# The four-point function $L$ as a functional derivative

## 1. Premises and conventions

- Units: $\hbar=1$, so frequencies are energies.
- The particles are fermions with a time-independent, number-conserving Hamiltonian $H$. One-particle energies are measured from the chemical potential. $H$ may contain interactions in Sections 2–4.
- The temperature is zero. The ground state $|0\rangle$ is nondegenerate, and $\langle\dots\rangle=\langle0|\dots|0\rangle$.
- $1=(x_1,t_1)$, where $x$ labels an orthonormal one-particle basis, spin included. $\int d1$ sums over $x_1$ and integrates over $t_1$, and $\delta(1,2)=\delta_{x_1x_2}\delta(t_1-t_2)$. The argument $1^+$ has the time $t_1+0^+$.
- Fields evolve with $H$: $\psi(1)=e^{iHt_1}\psi(x_1)e^{-iHt_1}$. At equal times $\{\psi(x),\psi^\dagger(x')\}=\delta_{xx'}$.
- $T$ puts later times to the left and multiplies by the sign of the permutation. Under $T$, fields therefore anticommute, and a product of two fields commutes with everything.

**Source.** Let $U(2',2)$ be a complex-valued function that vanishes outside a finite time interval. Define

$$S=e^{A},\qquad A=-i\int d2\,d2'\;\psi^\dagger(2')\,U(2',2)\,\psi(2). \tag{1}$$

$S$ stands for its power series and is used under $T$, which orders the fields of $S$ together with all other fields. For a product $X$ of fields put

$$\langle X\rangle_U=\frac{\langle T[S\,X]\rangle}{\langle T S\rangle}, \tag{2}$$

with $U$ small enough that $\langle TS\rangle\neq0$. The state and the fields do not depend on $U$; the whole dependence sits in $S$.

**Green's functions.**

$$G(1,1')=-i\,\langle\psi(1)\psi^\dagger(1')\rangle_U,$$

$$G_2(1,2;1',2')=(-i)^2\,\langle\psi(1)\psi(2)\psi^\dagger(2')\psi^\dagger(1')\rangle_U. \tag{3}$$

At $U=0$ these are the time-ordered ground-state functions. The four-point function $L$ is defined by the first-order change of $G$:

$$\delta G(1,1')=\int d2\,d2'\;L(1,2;1',2')\,\delta U(2',2).$$

## 2. The derivative

**Step 1: vary $S$.** Both $A$ and $\delta A$ are bilinear in the fields, so they commute under $T$. The term $A^n/n!$ then varies by $\delta A\,A^{n-1}/(n-1)!$, and summing over $n$ gives $\delta S=S\,\delta A$. Hence

$$\frac{\delta\langle T[S X]\rangle}{\delta U(2',2)}=-i\,\langle T[S\,\psi^\dagger(2')\psi(2)\,X]\rangle .$$

The choice $X=1$ gives the derivative of the denominator of (2).

**Step 2: quotient rule.**

$$\frac{\delta\langle X\rangle_U}{\delta U(2',2)}=-i\Big[\langle\psi^\dagger(2')\psi(2)X\rangle_U-\langle\psi^\dagger(2')\psi(2)\rangle_U\,\langle X\rangle_U\Big]. \tag{4}$$

Take $X=-i\psi(1)\psi^\dagger(1')$ and use $(-i)^2=-1$:

$$L=-\langle\psi^\dagger(2')\psi(2)\psi(1)\psi^\dagger(1')\rangle_U+\langle\psi^\dagger(2')\psi(2)\rangle_U\,\langle\psi(1)\psi^\dagger(1')\rangle_U .$$

**Step 3: reorder.** In the first term, move $\psi(1)$ to the front (two exchanges), then exchange $\psi^\dagger(2')$ and $\psi(2)$ (one more). The permutation is odd, so by (3)

$$\langle\psi^\dagger(2')\psi(2)\psi(1)\psi^\dagger(1')\rangle_U=-\langle\psi(1)\psi(2)\psi^\dagger(2')\psi^\dagger(1')\rangle_U=G_2(1,2;1',2').$$

In the second term,

$$\langle\psi^\dagger(2')\psi(2)\rangle_U=-iG(2,2'),\qquad\langle\psi(1)\psi^\dagger(1')\rangle_U=iG(1,1'),$$

and the factors $-i$ and $i$ multiply to one.

**Result.**

$$\boxed{L(1,2;1',2')=\frac{\delta G(1,1')}{\delta U(2',2)}=-G_2(1,2;1',2')+G(1,1')\,G(2,2')} \tag{5}$$

This holds at finite $U$ and with interactions. The term $-G_2$ comes from the numerator of (2), the product $GG$ from its denominator. Exchanging $1\leftrightarrow2$ and $1'\leftrightarrow2'$ together is an even permutation in $G_2$, so $L(1,2;1',2')=L(2,1;2',1')$.

## 3. Density response

The density is $n(1)=\psi^\dagger(1)\psi(1)$. Under $T$, this order is kept by giving $\psi^\dagger$ the later time:

$$\langle n(1)\rangle_U=\langle\psi^\dagger(1^+)\psi(1)\rangle_U=-iG(1,1^+).$$

Choose a local source, $U(2',2)=\varphi(2)\,\delta(2',2^+)$. Then $A=-i\int d2\,\varphi(2)\,n(2)$, so $\varphi$ is a potential energy coupled to the density. The definition of $L$ becomes

$$\delta G(1,1')=\int d2\;L(1,2;1',2^+)\,\delta\varphi(2).$$

Set $1'=1^+$, multiply by $-i$ and evaluate at $\varphi=0$:

$$\boxed{\chi(1,2)\equiv\frac{\delta\langle n(1)\rangle_U}{\delta\varphi(2)}=-i\,L(1,2;1^+,2^+)} \tag{6}$$

Equation (4) with $X=n(1)$ gives the same quantity as a correlation function:

$$\chi(1,2)=-i\,\langle T[\tilde n(1)\,\tilde n(2)]\rangle,\qquad\tilde n=n-\langle n\rangle. \tag{7}$$

The product $GG$ in (5) thus subtracts the mean densities.

## 4. From time-ordered to retarded

Let $N$ be the sum of $n(x)$ over a set of orbitals, all subject to the same $\varphi(t)$. Sum (7) over both orbital labels and insert the eigenstates $|m\rangle$ of $H$, with excitation energies $\Omega_m>0$. The ground state drops out because $\langle\tilde n\rangle=0$:

$$\chi(t)=-i\sum_{m\ne0}w_m\,e^{-i\Omega_m|t|},\qquad w_m=|\langle m|N|0\rangle|^2 .$$

With the convention $f(\omega)=\int dt\,e^{i\omega t}f(t)$ and a damping factor $e^{-0^+|t|}$,

$$\chi(\omega)=\sum_{m\ne0}w_m\left[\frac1{\omega-\Omega_m+i0^+}-\frac1{\omega+\Omega_m-i0^+}\right]. \tag{8}$$

By the Kubo formula, the causal first-order response to the perturbation $\varphi(t)N$ is

$$\chi^R(t)=-i\theta(t)\langle[N(t),N(0)]\rangle=-i\theta(t)\sum_{m\ne0}w_m\left(e^{-i\Omega_mt}-e^{i\Omega_mt}\right).$$

Its transform is (8) with $+i0^+$ in the second denominator. For $\omega>0$ that denominator does not vanish, so

$$\chi^R(\omega)=\chi(\omega)\quad(\omega>0),\qquad\chi^R(-\omega)=\chi^R(\omega)^* . \tag{9}$$

The second relation follows because $\chi^R(t)$ is real.

## 5. Independent particles

Now let $H=\sum_{xx'}\psi^\dagger(x)h_{xx'}\psi(x')$, so that $i\partial_t\psi=h\psi$. Below, $h$ acts on $x_1$.

**Step 1: equation of motion.** Differentiating the step functions in $T$ with respect to $t_1$ gives one equal-time anticommutator for each $\psi^\dagger$ in the product. The field $\psi^\dagger(1')$ yields $\delta(1,1')$. The fields $\psi^\dagger$ in $S$ yield $-i\int d3\,U(1,3)\psi(3)$ times $S$. Therefore

$$(\partial_{t_1}+ih)\langle T[S\psi(1)\psi^\dagger(1')]\rangle=\delta(1,1')\langle TS\rangle-i\int d3\,U(1,3)\langle T[S\psi(3)\psi^\dagger(1')]\rangle .$$

Divide by $\langle TS\rangle$ and use (3):

$$(i\partial_{t_1}-h)\,G(1,1')-\int d3\,U(1,3)\,G(3,1')=\delta(1,1'). \tag{10}$$

**Step 2: differentiate.** Use $\delta U(1,3)/\delta U(2',2)=\delta(1,2')\,\delta(3,2)$ and then set $U=0$. Writing $L_0$ for $L$ in this case,

$$(i\partial_{t_1}-h)\,L_0(1,2;1',2')=\delta(1,2')\,G(2,1').$$

By (10) at $U=0$, the product $G(1,2')G(2,1')$ solves this equation.

**Step 3: uniqueness.** Let $u_a$, $e_a$ and $c_a$ be the eigenvectors, eigenvalues and annihilators belonging to $h$. No $e_a$ is zero, since the ground state is nondegenerate. The difference between $L_0$ and the product solves the homogeneous equation, so it has the form

$$\sum_aC_a\,u_a(x_1)\,e^{-ie_at_1},$$

with $C_a$ independent of $t_1$.

- If $t_1$ is the latest time, $\psi(1)$ stands on the left in (5) and in the product. For filled levels $\langle0|c_a=0$, so $C_a=0$ for $e_a<0$.
- If $t_1$ is the earliest time, $\psi(1)$ stands on the right. For empty levels $c_a|0\rangle=0$, so $C_a=0$ for $e_a>0$.

The difference vanishes, and

$$\boxed{L_0(1,2;1',2')=G(1,2')\,G(2,1')} \tag{11}$$

Inserting (11) into (5) and (6) gives

$$G_2(1,2;1',2')=G(1,1')G(2,2')-G(1,2')G(2,1'),$$

$$\chi_0(1,2)=-i\,G(1,2)\,G(2,1). \tag{12}$$

## 6. A resonant level on a metal surface

**Model.** One spin-degenerate orbital $d$ of energy $\varepsilon$ is coupled to metal states $k$, without electron–electron interaction:

$$H=\sum_\sigma\Big[\varepsilon\,d_\sigma^\dagger d_\sigma+\sum_k\epsilon_k\,c_{k\sigma}^\dagger c_{k\sigma}+\sum_k\big(V_k\,c_{k\sigma}^\dagger d_\sigma+\text{h.c.}\big)\Big].$$

The metal states are taken to a continuum with constant $\Delta=\pi\sum_k|V_k|^2\delta(\nu-\epsilon_k)$. The band is symmetric about the Fermi level, and its width is taken to infinity.

**Propagator.** By (3), an eigenlevel of $h$ has the propagator $1/(\nu-e_a+i0^+\operatorname{sgn}e_a)$. Hence $G(\nu)=(z-h)^{-1}$ with $z=\nu+i0^+\operatorname{sgn}\nu$. Eliminating the $k$ components gives the $dd$ element

$$G_d(\nu)=\frac1{z-\varepsilon-\sum_k|V_k|^2/(z-\epsilon_k)}=\frac1{\nu-\varepsilon+i\Delta\operatorname{sgn}\nu},$$

because the principal value of the sum vanishes for this band. Write $g_\pm(\nu)=1/(\nu-\varepsilon\pm i\Delta)$. The density of states of the orbital, per spin, is

$$\rho(\nu)=\frac1\pi\,|\operatorname{Im}G_d(\nu)|=\frac{\Delta/\pi}{(\nu-\varepsilon)^2+\Delta^2}.$$

**Susceptibility.** Take $N=\sum_\sigma d^\dagger_\sigma d_\sigma$, so that $\varphi(t)$ shifts the level. An electric potential $\Phi$ on the orbital gives $\varphi=-e\Phi$, and the charge is $-eN$, so the charge responds to $\Phi$ with $e^2\chi^R_0$. Since $G$ is diagonal in spin, (12) gives $\chi_0(t)=-2i\,G_d(t)G_d(-t)$, or

$$\chi_0(\omega)=-2i\int\frac{d\nu}{2\pi}\,G_d(\nu+\omega)\,G_d(\nu). \tag{13}$$

For $\omega>0$, split the integral at $\nu=-\omega$ and $\nu=0$. The partial fractions are

$$g_\pm(\nu+\omega)\,g_\pm(\nu)=\frac{g_\pm(\nu)-g_\pm(\nu+\omega)}{\omega},\qquad g_+(\nu+\omega)\,g_-(\nu)=\frac{g_-(\nu)-g_+(\nu+\omega)}{\omega+2i\Delta}.$$

Define

$$a=\int_0^\omega g_+\,d\nu=\ln\frac{\omega-\varepsilon+i\Delta}{-\varepsilon+i\Delta},\qquad b=-\int_{-\omega}^0g_-\,d\nu=\ln\frac{\omega+\varepsilon+i\Delta}{\varepsilon+i\Delta}.$$

| Range | Integrand | Integral over $\nu$ |
|---|---|---|
| $\nu<-\omega$ | $g_-(\nu+\omega)\,g_-(\nu)$ | $b/\omega$ |
| $-\omega<\nu<0$ | $g_+(\nu+\omega)\,g_-(\nu)$ | $-(a+b)/(\omega+2i\Delta)$ |
| $\nu>0$ | $g_+(\nu+\omega)\,g_+(\nu)$ | $a/\omega$ |

The three pieces add to $2i\Delta\,(a+b)/[\omega(\omega+2i\Delta)]$. Multiply by $-i/\pi$ and combine the logarithms:

$$\chi_0(\omega)=\frac{2\Delta}{\pi\,\omega(\omega+2i\Delta)}\,\ln\!\left[1-\frac{\omega(\omega+2i\Delta)}{\varepsilon^2+\Delta^2}\right],\qquad\omega>0. \tag{14}$$

The argument of the logarithm starts at $1$ and stays in the lower half-plane, so the principal branch applies. By (9), this is also the retarded response.

**Low frequency.** Expanding the logarithm to second order gives

$$\chi_0(\omega)=-2\rho(0)-2\pi i\,\rho(0)^2\,\omega+O(\omega^2). \tag{15}$$

The static term can be checked without $L$. The occupation is

$$\langle N\rangle=2\int_{-\infty}^0\rho\,d\nu=1-\frac2\pi\arctan\frac\varepsilon\Delta, \tag{16}$$

and its derivative is $\partial\langle N\rangle/\partial\varepsilon=-2\rho(0)$, in agreement with (15).

## 7. Numerical illustration: a level on Cu(100)

The work function of Cu(100) is $W$ = 4.73 eV (compiled value, Patra 2017). Assume a level lying $E_b$ = 4.4 eV below the vacuum level, with an assumed half-width $\Delta$ = 0.5 eV. The results rest on these two parameters and belong to the model.

The level lies $\varepsilon=W-E_b$ = 0.33 eV above the Fermi level. Equations (15) and (16) give

- occupation: $\langle N\rangle$ = 0.629;
- density of states per spin: $\rho(0)$ = 0.443 eV⁻¹;
- static susceptibility: $\chi_0(0)$ = −0.887 eV⁻¹.

At finite frequency, (14) gives:

| $\omega$ (eV) | $\operatorname{Re}\chi_0$ (eV⁻¹) | $\operatorname{Im}\chi_0$ (eV⁻¹) |
|---|---|---|
| 0.5 | −0.600 | −0.526 |
| 1 | −0.150 | −0.531 |
| 2 | 0.0719 | −0.246 |

A static upward shift of the level by $\varphi$ = 10 meV changes the occupation by $\chi_0(0)\,\varphi$ = −0.00887 in linear response. Evaluating (16) at $\varepsilon+\varphi$ and at $\varepsilon$ gives a change of −0.00879. The two differ by 0.92 %, which is the contribution of second and higher orders in $\varphi$.

The plot below shows the real and imaginary parts of $\chi_0(\omega)$ from (14), for $\varepsilon$ = 0.33 eV and $\Delta$ = 0.5 eV. The real part starts at the static value $-2\rho(0)$ = −0.887 eV⁻¹, rises, and changes sign between 1 and 2 eV. The imaginary part, which describes absorption, starts linearly from zero as in (15), is largest in magnitude between 0.5 and 1 eV, and then decays.

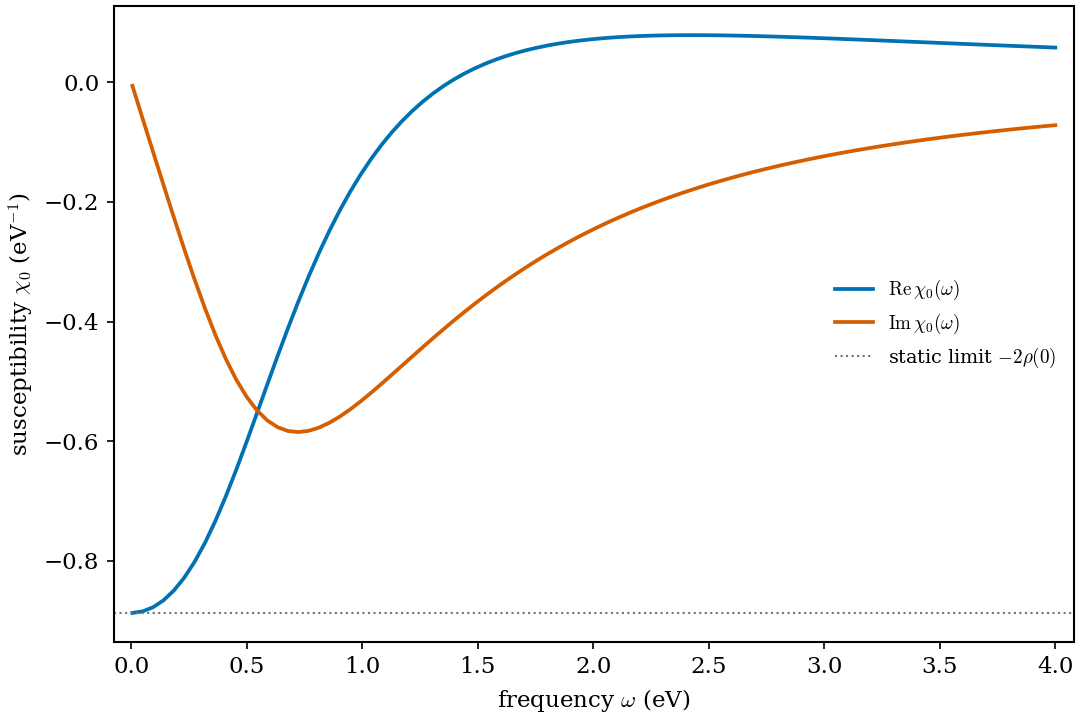

